## The gradient-expanded correlation hole at small wave number

**Student:** The correlation hole must hold zero charge, because the exchange hole and the exchange-correlation hole each hold $-1$ electron. How can its gradient expansion end up with a net charge?

**Lecturer:** We use Hartree atomic units and a spin-unpolarised density $n$, with

$$k_F=(3\pi^2n)^{1/3},\qquad k_s=\sqrt{\frac{4k_F}{\pi}},\qquad G=\frac{|\nabla n|}{n},\qquad t=\frac{G}{2k_s}.$$

The hole at distance $u$ from an electron is averaged over directions and over the coupling constant, and its charge is counted in electrons. Terms in $\nabla^2n$ are taken as integrated by parts in the average over the system, which fixes what we mean by local values.

The uniform-gas hole obeys the sum rule by itself, so the gradient part $\delta n_c(u)$ has to contribute no charge. If $S(k)$ is its Fourier transform, its charge and its energy per electron are

$$q=\int\delta n_c\,d^3u=S(0),\qquad \delta\varepsilon=\frac12\int\frac{\delta n_c}{u}\,d^3u=\frac1\pi\int_0^\infty S(k)\,dk .$$

The last form follows from Parseval's theorem, since $1/u$ transforms to $4\pi/k^2$. Our starting premise is the second-order spectrum

$$S_0(k)=Q\,e^{-ak},\qquad a=\frac{2\sqrt3}{k_s},\qquad Q=\frac{4\sqrt3\,t^2}{3\pi k_s}.$$

**Student:** Inverting it, with $v=k_su$, I get

$$\delta n_c=\frac{1}{2\pi^2u}\int_0^\infty k\sin(ku)\,S_0\,dk=\frac{Qa}{\pi^2(a^2+u^2)^2}=\frac{k_s^2t^2}{18\pi^3(1+v^2/12)^2}.$$

This is positive and falls off as $u^{-4}$. Its energy is $\varepsilon_0=Q/(\pi a)=2t^2/(3\pi^2)$, or 0.0675 $t^2$, and its charge is $Q$. But couldn't that charge cancel between different parts of the system?

**Lecturer:** No. $Q$ is positive wherever the gradient is nonzero, so its density-weighted average is positive too.

The violation traces back to an assumption. A component of wave number $k$ describes the hole over a distance $1/k$, across which the density changes by a fraction of order $G/k$. Expanding in the gradient at fixed $k$ treats that fraction as small, yet we used $S_0$ all the way down to $k=0$. That assumption entered at the lower limit of both integrals over $k$. Moreover, the charge is $S_0(0)$ and the tail is $-S_0'(0)/(\pi^2u^4)$, so both are read off at the point where $G/k$ diverges.

**Student:** If you drop the assumption, you have no spectrum at small $k$. What is left to calculate with?

**Lecturer:** I replace it with the premise that the departure from $S_0$ is governed by the ratio $k/G$:

$$S(k)=Q\,e^{-ak}\left[1-h(k/k_c)\right],\qquad k_c=fG .$$

Here $h(x)$ is a fixed, integrable function with values between 0 and 1, continuous at the origin. The sum rule requires $h(0)=1$. Recovering $S_0$ for $k\gg G$ requires $h\to0$ at large $x$. By rescaling its argument we can impose

$$\int_0^\infty h(x)\,dx=1,$$

and this defines the positive number $f$.

Two limits now fail to commute. At fixed $k>0$, $S/S_0\to1$ as $G\to0$. At fixed $G>0$, $S/S_0\to0$ as $k\to0$. The gradient expansion takes $G\to0$ first and so finds the charge $Q$, although $S$ carries none.

**Student:** You put the zero charge in by hand. What comes out that you didn't put in?

**Lecturer:** The energy. Insert $S$ in the energy integral and substitute $x=k/k_c$:

$$\delta\varepsilon=\varepsilon_0(1-\Lambda),\qquad \Lambda=y\int_0^\infty h(x)\,e^{-yx}\,dx,\qquad y=ak_c=4\sqrt3\,ft .$$

So $\Lambda$ is the fraction of the gradient energy that is lost. As $y\to0$ the integral tends to 1 by dominated convergence, which gives

$$\boxed{\;\delta\varepsilon=\frac{2}{3\pi^2}\,t^2-\frac{8\sqrt3}{3\pi^2}\,f\,t^3+o(t^3).\;}$$

The first correction is $-y\varepsilon_0$. It is negative, and for given $f$ it is independent of the shape of $h$.

**Student:** I object twice. A Taylor series for a scalar in the vector $\nabla n$ has no odd powers. And you removed a charge of order $t^2$ while changing the energy at order $t^3$.

**Lecturer:** The correction is not a term of that series, because $|\nabla n|^3$ is not a polynomial in the components of $\nabla n$. It is the product of a spectral height proportional to $t^2$ and a window of wave numbers whose width is proportional to $t$.

For your second objection, take $h=e^{-x}$. Then $S=Q(e^{-ak}-e^{-bk})$ with $b=a+1/k_c$, and your transform, used twice, gives

$$\delta n_c=\frac{Q}{\pi^2}\left[\frac{a}{(a^2+u^2)^2}-\frac{b}{(b^2+u^2)^2}\right].$$

The new term is a cloud of charge $-Q$, width $b$ and energy $-Q/(\pi b)$. As $t\to0$ at fixed $n$, the width grows as $1/t$, so the energy goes as $t^3$. The density of the cloud is at most $Q/(\pi^2b^3)$ in magnitude, which goes as $t^5$. An expansion to order $t^2$ at fixed $u$ therefore misses the cloud, even though it holds all the compensating charge. For this shape the loss at any $y$ is

$$\Lambda=\frac ab=\frac{y}{1+y}.$$

**Student:** That is one shape. If $y$ is not small, another shape might remove the whole gradient energy.

**Lecturer:** It cannot. Let $\theta(x)$ equal 1 for $x<1$ and 0 beyond. Since $h-\theta$ integrates to zero,

$$\int_0^\infty(h-\theta)\,e^{-yx}\,dx=\int_0^\infty(h-\theta)\left(e^{-yx}-e^{-y}\right)dx\le0 .$$

The inequality holds because $h-\theta\le0$ where the second factor is positive, and $h-\theta\ge0$ where it is negative. The step $\theta$ itself gives $\Lambda=1-e^{-y}$, so for every allowed shape and $y>0$

$$0<\Lambda\le1-e^{-y}<y .$$

The first correction thus overstates the loss, and at least $\varepsilon_0e^{-y}$ survives.

All the curves of the loss $\Lambda$ against $y$ leave the origin with the same unit slope, so the shape of $h$ matters only beyond first order. The exponential $h=e^{-x}$ and the more slowly decaying $h=(1+x)^{-2}$, which is also allowed, then fall below the bound set by the step. The first-order line reaches total loss at $y=1$, where no allowed shape loses more than 63%.

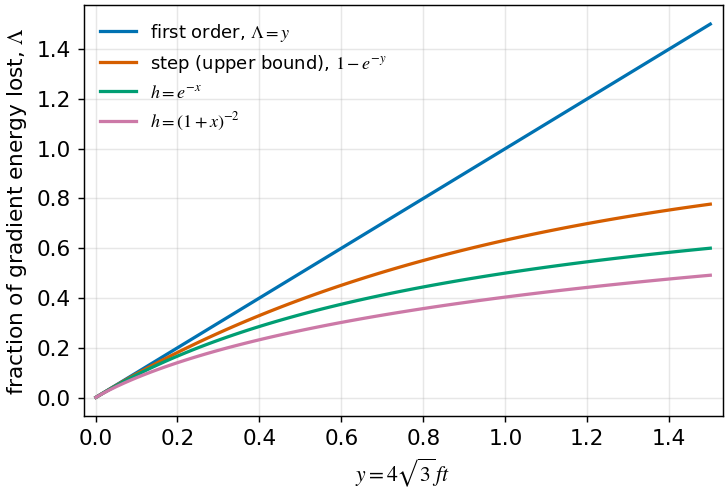

**Student:** At the middle of the N₂ bond the gradient vanishes by symmetry. Doesn't that make all this irrelevant there?

**Lecturer:** At that point $Q$, $\varepsilon_0$ and $y$ vanish, but off the axis they do not. Take a model of the bond region with two centres a distance $2d$ apart:

$$n=\frac{n_m}{2}\left[e^{-\kappa(r_1-d)}+e^{-\kappa(r_2-d)}\right],$$

where $r_1$ and $r_2$ are the distances to the centres. We assume $d$ = 1 bohr, a midpoint density $n_m$ = 0.7 bohr⁻³, a decay constant $\kappa$ = 3 bohr⁻¹, and $f$ = 0.15. In the plane that bisects the bond, at distance $\rho$ from the axis,

$$n=n_m\,e^{-\kappa\left(\sqrt{d^2+\rho^2}-d\right)},\qquad G=\frac{\kappa\rho}{\sqrt{d^2+\rho^2}}.$$

The last three columns give the fractional loss to first order, for the exponential shape, and at its upper bound.

| $\rho$ (bohr) | $t$ | $Q$ | $\varepsilon_0$ (meV) | $y$ (%) | $y/(1+y)$ (%) | $1-e^{-y}$ (%) |
|---|---|---|---|---|---|---|
| 0.1 | 0.0800 | 0.00252 | 11.8 | 8.31 | 7.68 | 7.98 |
| 0.25 | 0.198 | 0.0156 | 71.7 | 20.5 | 17.0 | 18.6 |
| 0.5 | 0.381 | 0.0604 | 266 | 39.5 | 28.3 | 32.7 |
| 1 | 0.698 | 0.235 | 895 | 72.5 | 42.0 | 51.6 |

In the first row the three losses agree to within a tenth of $y$. In the third row the width $a$ of the hole, 1.96 bohr, exceeds the length $1/G$ = 0.745 bohr on which the density varies. There the first correction lowers the energy by 105 meV per electron, against 75.4 meV for the full exponential shape. In the last row the first-order loss exceeds the upper bound by more than a third.

Now average over the disc $\rho\le d$, weighting each ring by its gradient energy $n\varepsilon_0\,2\pi\rho\,d\rho$. The first-order loss is 55%, the exponential shape loses 35%, and no allowed shape loses more than 42%.

**Student:** Those percentages rest on your $f$, and the sum rule does not fix it.

**Lecturer:** Yes, they belong to the model: the exponential spectrum, a switch governed by $k/G$, and the assumed density and $f$. Halving $f$ halves the first-order loss on the disc, to 28%, and brings the loss for the exponential shape to 22%. The spurious charge $Q$ is cancelled in full for every $f>0$, whereas the fraction of the gradient energy lost with it starts as $4\sqrt3\,ft$.